# Margin comments on the Berry-phase formula for polarisation

**The statement.** An electron has charge $-e$ with $e>0$. The crystal has lattice vectors $\mathbf a_j$, cell volume $V$ and reciprocal vectors $\mathbf G_j$ with $\mathbf a_i\cdot\mathbf G_j=2\pi\delta_{ij}$. Each occupied band state holds $f$ electrons ($f=2$ for spin-degenerate bands, $f=1$ for spin-resolved ones). Bloch states are $\psi_{n\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}$, and scalar products of the $u$ run over one cell, in which they are normalised. As a parameter $\lambda$ runs from 0 to 1, the electronic polarisation changes by

$$\Delta\mathbf P_{\rm el}=\mathbf P_{\rm el}(1)-\mathbf P_{\rm el}(0)\quad\text{modulo}\quad \frac{f e\mathbf R}{V},$$

$$\mathbf P_{\rm el}(\lambda)=\frac{ef}{(2\pi)^3}\sum_{n=1}^{N}\operatorname{Im}\int_{\rm BZ}d^3k\,\langle u_{n\mathbf k}|\nabla_{\mathbf k}u_{n\mathbf k}\rangle ,$$

where $\mathbf R$ is a lattice vector and the $u$ are smooth in $\mathbf k$ and obey the periodic gauge $u_{n,\mathbf k+\mathbf G}=e^{-i\mathbf G\cdot\mathbf r}u_{n\mathbf k}$.

**The premises.**

- (a) The electrons are independent. Their Hamiltonian $H(\lambda)$ is periodic on a lattice that stays fixed along the path, and $H_{\mathbf k}(\lambda)=e^{-i\mathbf k\cdot\mathbf r}H(\lambda)e^{i\mathbf k\cdot\mathbf r}$ is smooth in $\mathbf k$ and $\lambda$ together. There is no macroscopic electric field.
- (b) At each $\mathbf k$ and $\lambda$ a gap separates the $N$ occupied bands from the empty ones.
- (c) At $\lambda=0$ the occupied states possess an orthonormal frame $u_{n\mathbf k}$ that is smooth in $\mathbf k$ and obeys the periodic gauge.
- (d) The path is traversed in a time $T$, as $\lambda=s(t/T)$ with $s$ smooth and constant near both ends, and $T\to\infty$.

The frame vectors span the occupied space at each $\mathbf k$. They need not be energy eigenstates, so crossings among occupied bands do no harm.

## Comment 1: what is being calculated

The change of polarisation is defined by the charge that flows through the interior:

$$\Delta\mathbf P=\int \mathbf J(t)\,dt ,$$

with $\mathbf J$ the cell-averaged current density. No dipole moment of a cell enters, so no choice of cell boundary enters either. The task is to find $\mathbf J$ to first order in $\dot\lambda$. A remainder of order $1/T^2$ in $\mathbf J$ adds a term of order $1/T$ to the integral and drops out as $T\to\infty$.

## Comment 2: the velocity at fixed k

The operator $H_{\mathbf k}=e^{-i\mathbf k\cdot\mathbf r}He^{i\mathbf k\cdot\mathbf r}$ of premise (a) acts on the cell-periodic functions. Differentiation of the two exponentials gives

$$\partial_\alpha H_{\mathbf k}=i[H_{\mathbf k},r_\alpha],\qquad \partial_\alpha\equiv\frac{\partial}{\partial k_\alpha}.$$

The velocity is $\mathbf v=(i/\hbar)[H,\mathbf r]$. Transformed in the same way as $H$, it becomes $\mathbf v_{\mathbf k}=\nabla_{\mathbf k}H_{\mathbf k}/\hbar$. This holds for any $H$ that meets premise (a), local or not.

Since $H(\lambda)$ stays periodic, $\mathbf k$ is conserved. Each $\mathbf k$ has its own density operator $\rho_{\mathbf k}(t)$, which starts as the projector $P_{\mathbf k}$ on the occupied states. The current density is

$$J_\alpha=-\frac{ef}{(2\pi)^3\hbar}\int_{\rm BZ}d^3k\,\operatorname{tr}\left(\rho_{\mathbf k}\,\partial_\alpha H_{\mathbf k}\right).$$

The label $\mathbf k$ is dropped below where it is clear.

## Comment 3: why the instantaneous ground state is not enough

Let $P$ now be the projector at the current value of $\lambda$, and $Q=1-P$. Differentiation of $P^2=P$ with respect to any parameter gives $P'=P'P+PP'$. Multiplication by $P$ from both sides gives $PP'P=0$, and multiplication by $Q$ from both sides gives $QP'Q=0$. So each derivative of $P$ connects occupied with empty states.

Because $H$ does not connect these two spaces, $\operatorname{tr}(H\,\partial_\alpha P)=0$, and hence

$$\operatorname{tr}(P\,\partial_\alpha H)=\partial_\alpha\operatorname{tr}(PH).$$

The function $\operatorname{tr}(PH)$ is the sum of the occupied band energies. It is periodic in $\mathbf k$, so its derivative integrates to zero over the Brillouin zone. The current therefore comes from the first correction to $P$.

## Comment 4: the first correction

Under premises (b) and (d) the adiabatic expansion reads $\rho=P+\dot\lambda\rho_1+O(1/T^2)$. Inserted in $i\hbar\dot\rho=[H,\rho]$, the terms of first order in $1/T$ give

$$i\hbar\,\partial_\lambda P=[H,\rho_1].$$

Let $|n\rangle$ be an occupied and $|m\rangle$ an empty eigenstate of $H$ at the given $\mathbf k$ and $\lambda$, with energies $E_n$ and $E_m$. Then

$$\langle m|\rho_1|n\rangle=\frac{i\hbar\,\langle m|\partial_\lambda P|n\rangle}{E_m-E_n}.$$

The blocks of $\rho_1$ inside the occupied and inside the empty space follow from $\rho^2=\rho$, which the evolution preserves. To first order, $\rho_1=P\rho_1+\rho_1P$. Sandwiched between two $P$ this says $P\rho_1P=2P\rho_1P$, so that $P\rho_1P=0$. Sandwiched between two $Q$ it says $Q\rho_1Q=0$.

## Comment 5: the energy denominators cancel

Differentiate $[H,P]=0$ with respect to $k_\alpha$ and take the element between $\langle n|$ and $|m\rangle$:

$$-\langle n|\partial_\alpha H|m\rangle+(E_n-E_m)\langle n|\partial_\alpha P|m\rangle=0 .$$

With this and Comment 4,

$$\frac1\hbar\operatorname{tr}(\rho_1\partial_\alpha H)=\sum_{nm}\left[-i\,\langle n|\partial_\alpha P|m\rangle\langle m|\partial_\lambda P|n\rangle+\text{c.c.}\right].$$

For any complex $z$, $-iz+\text{c.c.}=2\operatorname{Im}z$. The sum over $m$ produces $Q$, and $Q$ may be replaced by 1 because $P\,\partial_\alpha P\,P=0$. Thus

$$\frac1\hbar\operatorname{tr}(\rho_1\partial_\alpha H)=2\operatorname{Im}\operatorname{tr}\left(P\,\partial_\alpha P\,\partial_\lambda P\right).$$

The energies have gone. What remains depends on how the occupied space turns as $\mathbf k$ and $\lambda$ vary.

## Comment 6: from projectors to states

Write $P=\sum_n|u_n\rangle\langle u_n|$ with a frame smooth in $\mathbf k$ and $\lambda$; Comment 8 shows that it exists. Then $Q\,\partial_\lambda P|u_n\rangle=Q|\partial_\lambda u_n\rangle$ and $\langle u_n|\partial_\alpha P\,Q=\langle\partial_\alpha u_n|Q$, so

$$\operatorname{tr}(P\,\partial_\alpha P\,\partial_\lambda P)=\sum_n\langle\partial_\alpha u_n|(1-P)|\partial_\lambda u_n\rangle .$$

The part with $P$ is real. To see this, set $(A_\alpha)_{nn'}=\langle u_n|\partial_\alpha u_{n'}\rangle$ and define $A_\lambda$ likewise. Orthonormality makes both matrices anti-Hermitian, and

$$\sum_n\langle\partial_\alpha u_n|P|\partial_\lambda u_n\rangle=-\operatorname{tr}(A_\alpha A_\lambda),$$

$$\operatorname{tr}(A_\alpha A_\lambda)^*=\operatorname{tr}(A_\lambda^\dagger A_\alpha^\dagger)=\operatorname{tr}(A_\lambda A_\alpha)=\operatorname{tr}(A_\alpha A_\lambda).$$

Its imaginary part vanishes. Division of the current by $\dot\lambda$ and exchange of the two factors, which flips the sign of the imaginary part, give

$$\frac{dP_{{\rm el},\alpha}}{d\lambda}=\frac{2ef}{(2\pi)^3}\int_{\rm BZ}d^3k\sum_n\operatorname{Im}\langle\partial_\lambda u_n|\partial_\alpha u_n\rangle .$$

The minus sign of the electron charge has been used up in this exchange. That is why $+e$ stands in front of the final formula.

## Comment 7: the Stokes step and its boundary

The mixed second derivatives cancel in

$$\partial_\lambda\operatorname{Im}\langle u_n|\partial_\alpha u_n\rangle-\partial_\alpha\operatorname{Im}\langle u_n|\partial_\lambda u_n\rangle=2\operatorname{Im}\langle\partial_\lambda u_n|\partial_\alpha u_n\rangle .$$

So the integrand is a curl in the $(k_\alpha,\lambda)$ plane. Its integral over the rectangle spanned by one reciprocal period and $0\le\lambda\le1$ is a line integral around the edge, by Stokes' theorem. The edges at $\lambda=0$ and $\lambda=1$ give the two polarisations. The edges at $\mathbf k$ and $\mathbf k+\mathbf G$ must cancel each other.

They do so in the periodic gauge. The factor $e^{-i\mathbf G\cdot\mathbf r}$ does not depend on $\lambda$, because the lattice is fixed, and therefore

$$\langle u_{n,\mathbf k+\mathbf G}|\partial_\lambda u_{n,\mathbf k+\mathbf G}\rangle=\langle u_{n\mathbf k}|\partial_\lambda u_{n\mathbf k}\rangle .$$

The second term of the curl is thus the $k_\alpha$-derivative of a periodic function and integrates to zero over the zone. Integration of the first term over $\lambda$ gives

$$\Delta\mathbf P_{\rm el}=\mathbf P_{\rm el}(1)-\mathbf P_{\rm el}(0)$$

with no ambiguity, provided that one frame, smooth in $\mathbf k$ and $\lambda$ together, serves the whole path.

## Comment 8: such a frame exists

Start from the frame of premise (c) and continue it in $\lambda$ at each $\mathbf k$ by

$$\partial_\lambda|u_n\rangle=[\partial_\lambda P,P]\,|u_n\rangle .$$

Four properties are needed.

- *Orthonormality.* The commutator of two Hermitian operators is anti-Hermitian, so scalar products are preserved.
- *Occupied space.* Let $|w\rangle=Q|u_n\rangle$. With $P\,\partial_\lambda P\,P=0$ and $QP=0$,
$$\partial_\lambda|w\rangle=-\partial_\lambda P|u_n\rangle+Q[\partial_\lambda P,P]|u_n\rangle=-\partial_\lambda P|u_n\rangle+\partial_\lambda P\,P|u_n\rangle=-\partial_\lambda P|w\rangle .$$
 Since $|w\rangle=0$ at the start, it stays zero.
- *Smoothness.* By premises (a) and (b), $P$ is smooth in $\mathbf k$ and $\lambda$. The solution of a linear equation with smooth coefficients and smooth initial data is smooth.
- *Periodic gauge.* From $P_{\mathbf k+\mathbf G}=e^{-i\mathbf G\cdot\mathbf r}P_{\mathbf k}e^{i\mathbf G\cdot\mathbf r}$ it follows that $e^{-i\mathbf G\cdot\mathbf r}u_{n\mathbf k}$ and $u_{n,\mathbf k+\mathbf G}$ obey the same equation. They agree at $\lambda=0$, hence at each $\lambda$.

## Comment 9: where the "modulo" comes from

Suppose the states at $\lambda=1$ are computed afresh, with no memory of the path. The new frame is $|u'_n\rangle=\sum_m|u_m\rangle U_{mn}(\mathbf k)$, with $U$ unitary, smooth and periodic in $\mathbf k$. Then

$$\sum_n\langle u'_n|\nabla_{\mathbf k}u'_n\rangle=\sum_n\langle u_n|\nabla_{\mathbf k}u_n\rangle+\operatorname{tr}(U^\dagger\nabla_{\mathbf k}U),$$

and $\operatorname{tr}(U^\dagger\nabla_{\mathbf k}U)=\nabla_{\mathbf k}\ln\det U=i\nabla_{\mathbf k}\beta$ with $\det U=e^{i\beta}$.

The determinant is periodic, but its phase may wind: $\beta(\mathbf k+\mathbf G_j)=\beta(\mathbf k)+2\pi m_j$. The integers $m_j$ cannot depend on $\mathbf k$, because $\beta$ is continuous. With $\mathbf R=\sum_jm_j\mathbf a_j$, the function $\beta-\mathbf k\cdot\mathbf R$ is periodic and its gradient integrates to zero. The zone has volume $(2\pi)^3/V$, so

$$\int_{\rm BZ}d^3k\,\nabla_{\mathbf k}\beta=\frac{(2\pi)^3}{V}\mathbf R,\qquad \mathbf P'_{\rm el}=\mathbf P_{\rm el}+\frac{fe\mathbf R}{V}.$$

The factor $f$ belongs to the quantum, since both electrons of a spin-degenerate band take part in the same winding.

## Comment 10: ions and origin

Ions of charge $Z_se$ at positions $\boldsymbol\tau_s$ add $\mathbf P_{\rm ion}=(e/V)\sum_sZ_s\boldsymbol\tau_s$, followed continuously along the path. Shift the origin by $\mathbf r_0$. The periodic part of an unchanged $\psi_{n\mathbf k}$ becomes $e^{i\mathbf k\cdot\mathbf r_0}u_{n\mathbf k}$, so $\mathbf P_{\rm el}$ changes by $+efN\mathbf r_0/V$. The ionic part changes by $-e\sum_sZ_s\mathbf r_0/V$. For a neutral cell, $fN=\sum_sZ_s$, and the sum of the two parts does not depend on the origin.

## Comment 11: the formula in a tight-binding layer

Take orthonormal orbitals $|\mathbf R,j\rangle$ with $\mathbf r|\mathbf R,j\rangle=(\mathbf R+\boldsymbol\tau_j)|\mathbf R,j\rangle$. A Bloch state has amplitudes $e^{i\mathbf k\cdot(\mathbf R+\boldsymbol\tau_j)}C_j$, so $u_{\mathbf k}$ is the vector $C(\mathbf k)$, and the periodic gauge reads $C_j(\mathbf k+\mathbf G)=e^{-i\mathbf G\cdot\boldsymbol\tau_j}C_j(\mathbf k)$. The derivation used the commutator form of the velocity and no property of the kinetic energy, so it carries over. In two dimensions $(2\pi)^3$ becomes $(2\pi)^2$, and $V$ becomes the cell area $A$.

The model of a BN monolayer has one orbital on each site, with energy $+\Delta$ on B and $-\Delta$ on N, where $\Delta>0$. An N site is the origin. Three vectors $\boldsymbol\delta_l$ lead from B sites to a neighbouring N site, with hoppings $t_l$. Then

$$H_{\mathbf k}=\begin{pmatrix}\Delta&g\\ g^*&-\Delta\end{pmatrix},\qquad g=\sum_{l=1}^3t_le^{i\mathbf k\cdot\boldsymbol\delta_l},\qquad E=\sqrt{\Delta^2+|g|^2},$$

with bands $\pm E$. The lower band is filled with $f=2$ electrons per cell, and a fixed charge $+2e$ on each N site makes the cell neutral. The occupied state is

$$C_{\rm B}=-\frac{g}{\sqrt{2E(E+\Delta)}},\qquad C_{\rm N}=\sqrt{\frac{E+\Delta}{2E}} .$$

Since $E+\Delta>0$, this state is smooth in $\mathbf k$ and in the hoppings. It obeys the periodic gauge, because $C_{\rm N}$ is periodic and $g$ acquires the factor $e^{i\mathbf G\cdot\boldsymbol\delta_l}=e^{-i\mathbf G\cdot\boldsymbol\tau_{\rm B}}$, the same for each $l$. The real component $C_{\rm N}$ and the real denominator add nothing to the imaginary part, so

$$\mathbf P_{\rm el}=\frac{2e}{(2\pi)^2}\int_{\rm BZ}d^2k\,\frac{\operatorname{Im}(g^*\nabla_{\mathbf k}g)}{2E(E+\Delta)} .$$

## Comment 12: strain and a number

Stretch the layer by $\varepsilon$ along $x$, the direction of $\boldsymbol\delta_1$, with the width along $y$ held. Let the sites follow the homogeneous deformation. With unstrained bond length $d$ and $b=(1+\varepsilon)d$,

$$\boldsymbol\delta_1=(b,0),\qquad\boldsymbol\delta_{2,3}=\left(-\tfrac b2,\pm\tfrac{\sqrt3}{2}d\right),\qquad A=\tfrac{3\sqrt3}{2}\,b\,d .$$

The hoppings are modelled as $t_l=t_0\exp[-\eta(|\boldsymbol\delta_l|/d-1)]$, so that $t_2=t_3$.

The theorem needs a fixed lattice. So keep the strained geometry throughout and let $\lambda$ carry the hoppings from $t_0$ to $t_l$ linearly. Expressed in the angles $\theta_1=\mathbf k\cdot(\boldsymbol\delta_2-\boldsymbol\delta_1)$ and $\theta_2=\mathbf k\cdot(\boldsymbol\delta_3-\boldsymbol\delta_1)$, the energies and hoppings at $\lambda=0$ are those of the unstrained layer. The path thus gives the charge that strain drives across cell edges which move with the lattice. The gap is at least $2\Delta$ along the whole path.

With $d^2k/(2\pi)^2=d\theta_1d\theta_2/[(2\pi)^2A]$ and $\langle\ldots\rangle$ for the average over both angles,

$$P_x=\frac{2eb}{A}\,M,\qquad M=\left\langle\frac{t_1^2-t_2^2+\tfrac12t_1t_2(\cos\theta_1+\cos\theta_2)-t_2^2\cos(\theta_1-\theta_2)}{2E(E+\Delta)}\right\rangle,$$

$$|g|^2=t_1^2+2t_2^2+2t_1t_2(\cos\theta_1+\cos\theta_2)+2t_2^2\cos(\theta_1-\theta_2).$$

At $\lambda=0$ the three hoppings are equal. Then $E$ is symmetric under permutations of the bonds, the three cosines have equal weighted averages, and $M=0$. The component $P_y$ vanishes at each $\lambda$, because its integrand is odd under exchange of $\theta_1$ and $\theta_2$. The fixed charges do not move along the path. So $\Delta P_x$ is the value of $P_x$ at $\lambda=1$.

The assumed parameters are $d=$ 0.145 nm, $t_0=$ 2.5 eV, $\Delta=$ 2.5 eV and $\eta=$ 3. For a strain of 1 % they give

| Quantity | Value |
|---|---|
| $t_1$ | 2.426 eV |
| $t_2=t_3$ | 2.481 eV |
| $M$ at $\lambda=1$ | −0.00344 |
| $\Delta P_x$ | −2.92 × 10⁻¹² C/m |
| smallest nonzero $x$ component of $fe\mathbf R/A$, equal to $3eb/A$ | 1.28 × 10⁻⁹ C/m |

The change is negative: the polarisation points from N to B along the stretched bond. Its ratio to the quantum in the last row is $2M/3$, which is below one hundredth in size. No multiple of the quantum has to be chosen here, because the state used is smooth in $\mathbf k$ and $\lambda$ together.

At the same strain, a layer with $\Delta=$ 5.0 eV changes its polarisation less than one with $\Delta=$ 2.5 eV. The plot shows $\Delta P_x$ against $\varepsilon$ for both, with $d=$ 0.145 nm, $t_0=$ 2.5 eV and $\eta=$ 3 held fixed. Both curves start at zero and become more negative as the layer is stretched.

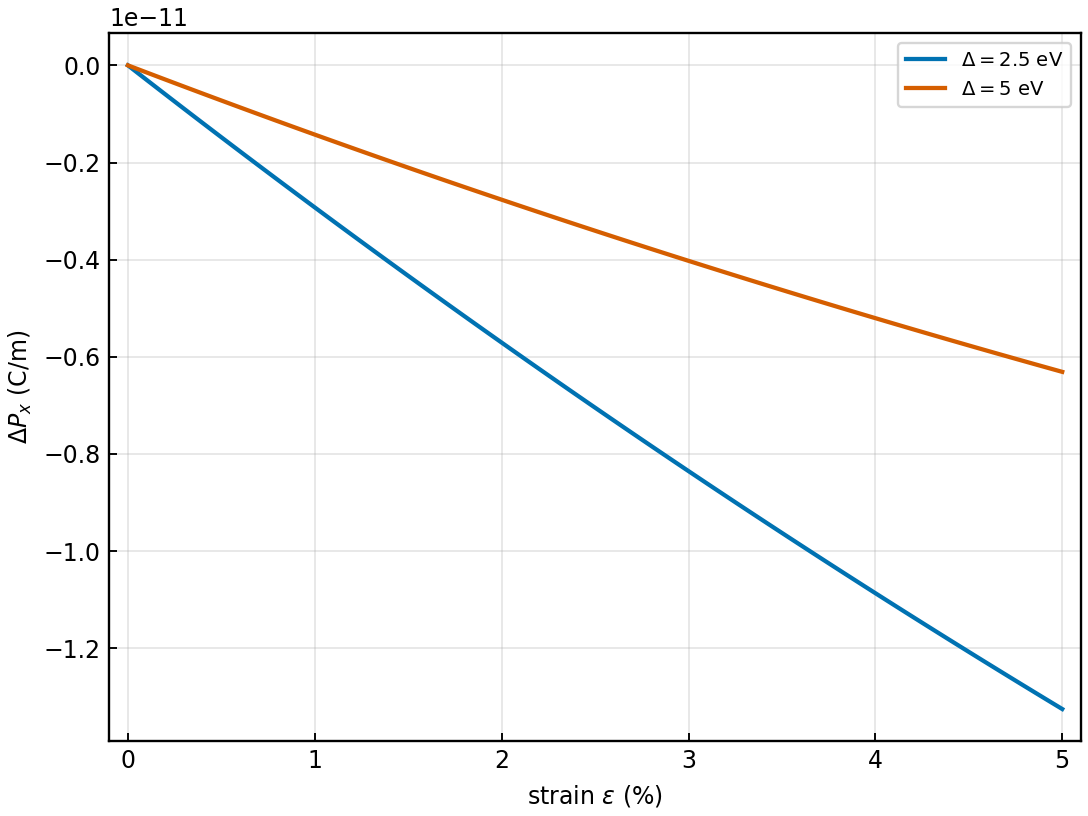

The current formula of Comment 6 confirms the number without a difference of end-point phases. For this model it reads

$$\frac{dP_x}{d\lambda}=\frac{2e}{A}\left\langle\frac{\Delta\,\operatorname{Im}\left[(\partial_\lambda g)^*\,\partial_{k_x}g\right]}{2E^3}\right\rangle ,$$

and its integral over $0\le\lambda\le1$ reproduces $\Delta P_x$ to the digits printed.